\textbf{Question.} Van Leeuwen's theorem says that the density $n$ of a system with interaction $w$ can be reproduced in a system with another interaction $w'$ by a suitable potential $v'$. But the equation for $v'$ contains the state of the second system, which itself depends on $v'$. Why is this not circular? Can the construction be carried through in closed form, say for two harmonically interacting electrons mapped onto free ones?

\medskip
\textbf{Answer.} It is not circular because each Taylor coefficient of $v'$ in time is fixed by the lower ones. For two electrons on a line, the problem has two normal modes and the whole series can be summed.

\subsection*{The general statement}

Set $\hbar=m=1$ and start at $t=0$. Dots denote time derivatives, and primes mark the second system. The continuity equation and the Heisenberg equation for the current give
\begin{equation}\label{eq:balance}
\ddot n=\nabla\cdot(n\nabla v)+q,\qquad
q=\sum_{a,b}\partial_a\partial_b T_{ab}-\nabla\cdot\mathbf F ,
\end{equation}
with the momentum flux and the interaction force density
\begin{equation}\label{eq:TF}
\begin{aligned}
T_{ab}&=\mathrm{Re}\,\partial_{x_a}\partial_{y_b}\gamma(\mathbf x,\mathbf y)\big|_{\mathbf y=\mathbf x}-\tfrac14\partial_a\partial_b n,\\
\mathbf F&=-\int\rho_2(\mathbf x,\mathbf y)\,\nabla w(\mathbf x-\mathbf y)\,d\mathbf y .
\end{aligned}
\end{equation}
Here $\gamma$ is the spin-summed one-body density matrix, and the pair density $\rho_2$ of $N$ electrons is normalised to $N(N-1)$.

Let $v$ and $n>0$ be analytic in $t$. Let the initial state $\Phi_0$ of the second system give the same $n$ and $\dot n$ as the first, and let all time derivatives of $q'$ exist at $t=0$. If the evolving state $\Phi(t)$ is to have the density $n$, then
\begin{equation}\label{eq:target}
\nabla\cdot(n\nabla v')=\ddot n-q'[\Phi].
\end{equation}
Writing $n=\sum_k n_kt^k$, and likewise for $v'$ and $q'$, we get
\begin{equation}\label{eq:rec}
\nabla\cdot(n_0\nabla v'_k)=(k+1)(k+2)\,n_{k+2}-q'_k-\sum_{l=1}^{k}\nabla\cdot(n_l\nabla v'_{k-l}).
\end{equation}
The operator whose mean is $q'$ does not contain $v'$. Applying the Heisenberg equation $k$ times therefore expresses $q'_k$ through $\Phi_0$, $w'$ and $v'_0,\dots,v'_{k-1}$, so the right side is known at each step.

Two further premises are needed. First, \eqref{eq:rec} is solvable with boundary conditions that remove the surface term in $\int f\,\nabla\cdot(n_0\nabla f)$, where $f$ is the difference of two solutions. Then $\int n_0|\nabla f|^2=0$, and $f$ is constant. Second, the series for $v'$ converges and produces an analytic density $n'$. The difference $\delta=n'-n$ obeys $\ddot\delta=\nabla\cdot(\delta\nabla v')$ with $\delta=\dot\delta=0$ initially, so all its Taylor coefficients vanish.

Under these premises $v'$ reproduces $n$ within the interval of convergence, and it is unique among time-analytic potentials up to an additive function of time. Subtracting \eqref{eq:target} from \eqref{eq:balance} gives, at each time,
\begin{equation}\label{eq:diff}
\nabla\cdot\big[n\nabla(v-v')\big]=q'-q .
\end{equation}

\subsection*{The two-mode model}

Take a spin singlet with the Moshinsky Hamiltonian
\begin{equation}
H=\sum_{i=1}^{2}\Big(\frac{p_i^2}{2}+\frac{\omega^2x_i^2}{2}\Big)-\frac{\kappa}{2}(x_1-x_2)^2,\qquad 0<\kappa<\tfrac12 .
\end{equation}
The pair starts in the ground state for trap frequency $\omega_0$, which we take as the unit of frequency. For $t\ge0$ the trap has a constant frequency $\omega>1$, so $v=\omega^2x^2/2$ is analytic in time. Put $\Delta=\omega^2-1$.

The coordinates $X_\pm=(x_1\pm x_2)/\sqrt2$ separate $H$ into two oscillators. Their initial frequencies are $a_+=1$ and $a_-=\sqrt{1-2\kappa}$, and for $t\ge0$ their frequencies obey $\omega_\pm^2=a_\pm^2+\Delta$.

Consider the Gaussian of variance $\sigma(t)$,
\begin{equation}
g_\sigma(x)=(2\pi\sigma)^{-1/4}\exp\Big[-\frac{(1-i\dot\sigma)x^2}{4\sigma}-i\chi\Big],\qquad \dot\chi=\frac1{4\sigma}.
\end{equation}
Substitution shows that it solves the Schr\"odinger equation in the potential $\nu(t)^2x^2/2$ if
\begin{equation}\label{eq:width}
\ddot\sigma=2\langle p^2\rangle-2\nu^2\sigma,\qquad \langle p^2\rangle=\frac{1+\dot\sigma^2}{4\sigma}.
\end{equation}
The interacting state is thus $\Psi=g_{s_+}(X_+)\,g_{s_-}(X_-)$. Solving \eqref{eq:width} with $s_\pm(0)=1/(2a_\pm)$ and $\dot s_\pm(0)=0$ gives
\begin{equation}\label{eq:modes}
s_\pm(t)=\frac1{2a_\pm}\Big[1-\Delta\,\frac{\sin^2\omega_\pm t}{\omega_\pm^2}\Big],
\end{equation}
which is positive at all real times because $\Delta<\omega_\pm^2$. Integrating out one electron leaves
\begin{equation}
n(x,t)=\frac{2}{\sqrt{2\pi s}}\,\exp\Big(-\frac{x^2}{2s}\Big),\qquad s=\frac{s_++s_-}{2}.
\end{equation}

\subsection*{The free system in closed form}

Choose $w'=0$ and the singlet $\Phi=g_s(x_1)\,g_s(x_2)$. It has the density $n$ at every time, so its initial value $\Phi_0$ meets both initial conditions. By \eqref{eq:width} it solves the free-electron Schr\"odinger equation in the potential
\begin{equation}\label{eq:direct}
v'=\tfrac12\Omega^2(t)\,x^2,\qquad \Omega^2=\frac{1+\dot s^2}{4s^2}-\frac{\ddot s}{2s}.
\end{equation}

\subsection*{The same potential from the force balance}

The kinetic energies of the two pairs, each equal to its $\langle p_1^2\rangle$, are
\begin{equation}
K=\frac12\sum_\pm\frac{1+\dot s_\pm^2}{4s_\pm},\qquad K'=\frac{1+\dot s^2}{4s}.
\end{equation}
Over a common denominator their difference is a sum of squares:
\begin{equation}\label{eq:kin}
K-K'=\frac{(s_+-s_-)^2+(s_-\dot s_+-s_+\dot s_-)^2}{16\,s\,s_+s_-}\ge0 .
\end{equation}
With the velocity field $u=\frac{\dot s\,x}{2s}$, the Gaussian integrals in \eqref{eq:TF} give
\begin{equation}
T=n\Big(u^2+K-\frac{\dot s^2}{4s}\Big),\qquad F=\kappa\,\frac{s_-}{s}\,x\,n .
\end{equation}
For the free pair, $T'$ has the same form with $K'$ in place of $K$, and $F'=0$. Since $\partial_xn=-xn/s$, equation \eqref{eq:diff} becomes
\begin{equation}
\partial_x\big[n\,\partial_x(v-v')\big]=\frac{\kappa s_-+K-K'}{s}\;\partial_x(xn).
\end{equation}
A nonzero integration constant would add a term proportional to $1/n$ to the force, which the boundary condition excludes. Hence $v-v'$ is quadratic in $x$, and
\begin{equation}\label{eq:force}
\Omega^2=\omega^2-\kappa\,\frac{s_-}{s}-\frac{K-K'}{s}.
\end{equation}
Averaging \eqref{eq:width} over the two modes gives $\ddot s=2\,(K-\omega^2s+\kappa s_-)$, and inserting this in \eqref{eq:direct} yields \eqref{eq:force} again. The two routes agree. The first correction replaces the repulsive force, and the second replaces the momentum flux that the free pair lacks. By \eqref{eq:kin}, $\Omega^2<\omega^2$ at all times.

\subsection*{The recursion at work}

For a quadratic $v'$, multiply \eqref{eq:target} by $x^2$ and integrate. Together with the Heisenberg equation for $p_1^2$, this gives
\begin{equation}\label{eq:moment}
s\,\Omega^2=K'-\tfrac12\ddot s,\qquad \dot K'=-\Omega^2\dot s,\qquad K'(0)=\frac1{4s(0)}.
\end{equation}
Your apparent circle is visible here: $\Omega^2$ needs $K'$, and $K'$ needs $\Omega^2$. The second relation is a differential equation, however, so each order of $K'$ follows from lower orders of $\Omega^2$.

Define the means $A=(a_++a_-)/2$ and $B=2a_+a_-/(a_++a_-)$. Expanding \eqref{eq:modes} gives $s=s_0+s_2t^2+s_4t^4+\dots$ with
\begin{equation}
s_0=\frac1{2B},\qquad s_2=-\Delta s_0,\qquad s_4=\frac{\Delta}{6}(A+2\Delta s_0).
\end{equation}
Write $\Omega^2=W_0+W_2t^2+\dots$. Order zero of \eqref{eq:moment} fixes $W_0$. That fixes the $t^2$ coefficient of $K'$ as $-W_0s_2$, which in turn fixes $W_2$:
\begin{equation}
\begin{aligned}
W_0&=\frac1{4s_0^2}-\frac{s_2}{s_0}=B^2+\Delta,\\
W_2&=-\frac{2\,(3s_4+W_0s_2)}{s_0}=-2\Delta B(A-B).
\end{aligned}
\end{equation}

In this model convergence can be proved. The function $s(t)$ is entire, so \eqref{eq:direct} is analytic wherever $s\ne0$. For complex $t$, the bound $|\sin\omega_\pm t|/\omega_\pm\le\sinh(\omega|t|)/\omega$ gives $|s/s_0-1|\le\Delta\sinh^2(\omega|t|)/\omega^2$. The series therefore converges at least for
\begin{equation}
|t|<\tau=\frac1\omega\,\mathrm{arsinh}\frac{\omega}{\sqrt\Delta}.
\end{equation}
Because $s>0$ on the real axis, \eqref{eq:direct} continues it analytically to all later times.

\subsection*{Numbers}

Read the model as a gate-defined quantum dot in a semiconductor wire, with assumed parameters: an effective mass of 0.2 electron masses, $\hbar\omega_0=$ 4 meV, $\kappa=0.375$ and $\omega=1.5$. The units of length and time are then 9.76 nm and 0.165 ps. In these units the model gives:

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ & $s$ & $\kappa s_-/s$ & $(K-K')/s$ & $\Omega^2$ from \eqref{eq:force} & $\Omega^2$ from \eqref{eq:direct}\\
\hline
0 & 0.7500 & 0.5000 & 0.0556 & 1.6944 & 1.6944\\
1 & 0.2431 & 0.4050 & 0.3328 & 1.5122 & 1.5122\\
2 & 0.5775 & 0.4289 & 0.1165 & 1.7045 & 1.7045\\
3 & 0.5098 & 0.5775 & 0.4030 & 1.2695 & 1.2695\\
4 & 0.3368 & 0.2175 & 0.5784 & 1.4541 & 1.4541\\
\hline
\end{tabular}
\end{center}

The recursion gives $W_0=1.6944$ and $W_2=-0.1389$, and the convergence bound is $\tau=0.736$. At $t=1/4$ these two terms give $\Omega^2=1.6858$, against $1.6855$ from the closed form.

Although $v$ is constant for $t\ge0$, $v'$ varies in time. Its kinetic correction is smaller than the force correction at $t=0$ and larger at $t=4$. The initial kinetic energy is 1.50 meV for the interacting pair and 1.33 meV for the free pair, so equal densities at all times do not imply equal kinetic energies.

How much of the free pair's trap is explained by replacing the repulsive force alone? The plot compares the full $\Omega^2(t)$ with $\omega^2-\kappa s_-/s$ for $\kappa=0.375$ and $\omega=1.5$; both oscillate and stay below the constant value $\omega^2=2.25$ of the interacting pair. The gap between the curves is the kinetic correction $(K-K')/s$, which is small at $t=0$ but at some later times exceeds the force correction.

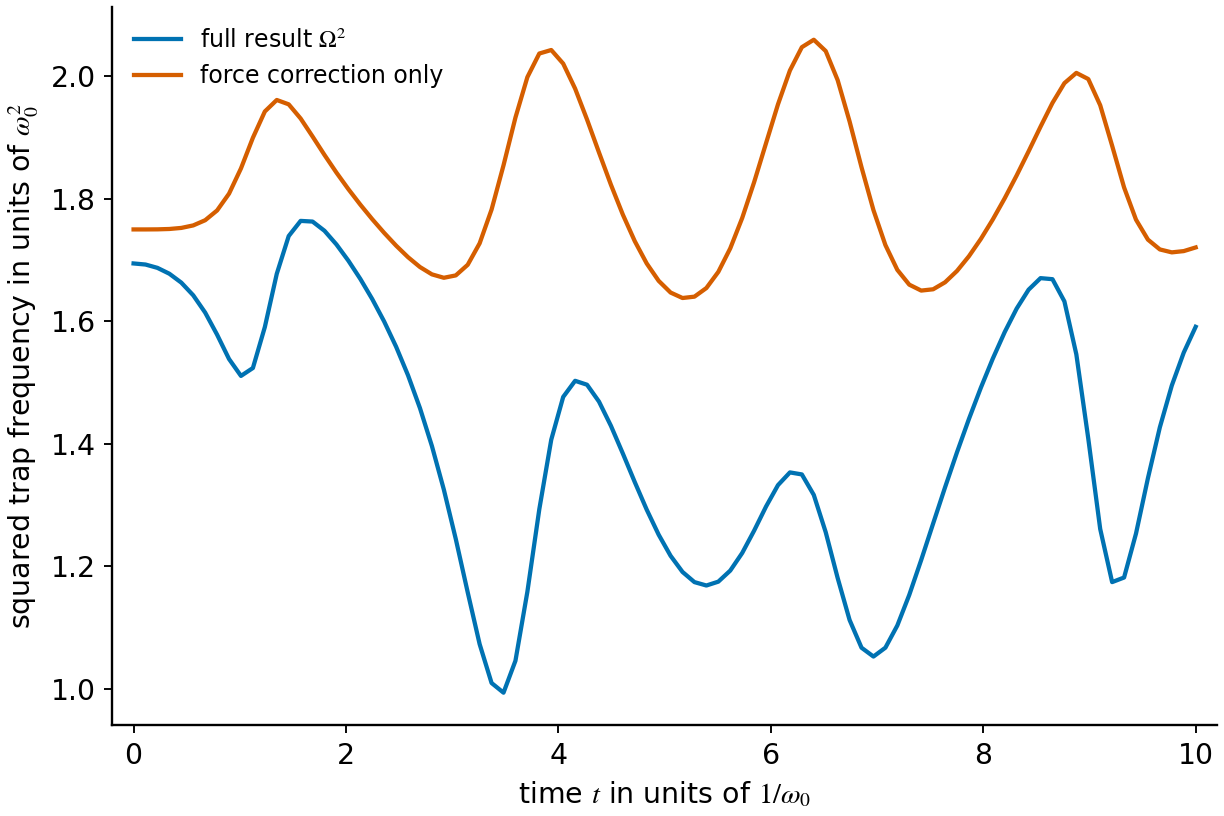

